# An electron between two leaking wells

Place an electron in the left of two identical quantum wells. A coupling energy $V$ lets it tunnel to the right well, and equal leads let it escape from either well at rate $\Gamma/\hbar$. In this two-site model, without interactions or scattering, its amplitudes trace a path from the black dot.

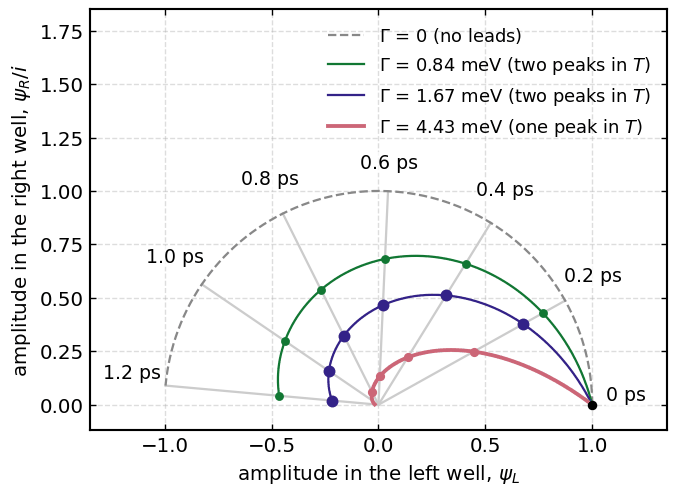

## Turning and fading

Follow the salmon path to its dot on the 0.6 ps spoke. The electron, if still inside, is now almost surely in the right well. Square the dot's height: the chance that it is still inside is only about 2%.

Now compare the dots of all three colours along that spoke. Escape has changed their distance from the origin, but not their direction. Both amplitudes carry the same factor $e^{-\Gamma t/2\hbar}$, which cancels in their ratio:

$$\frac{\psi_R}{i\psi_L}=\tan\frac{Vt}{\hbar}.$$

The direction is therefore a clock for the coupling alone. A quarter turn in about 0.6 ps gives

$$V\approx\frac{\pi\hbar}{2(0.6\ \text{ps})}\approx1.7\ \text{meV}.$$

The even and odd resonances lie $2V\approx3.4$ meV apart for every path, including the one whose transmission $T(E)$ has a single peak. Stronger escape merges the peaks while the resonance energies stay apart. With unequal leads the common factor is lost, and the dots would leave the spokes.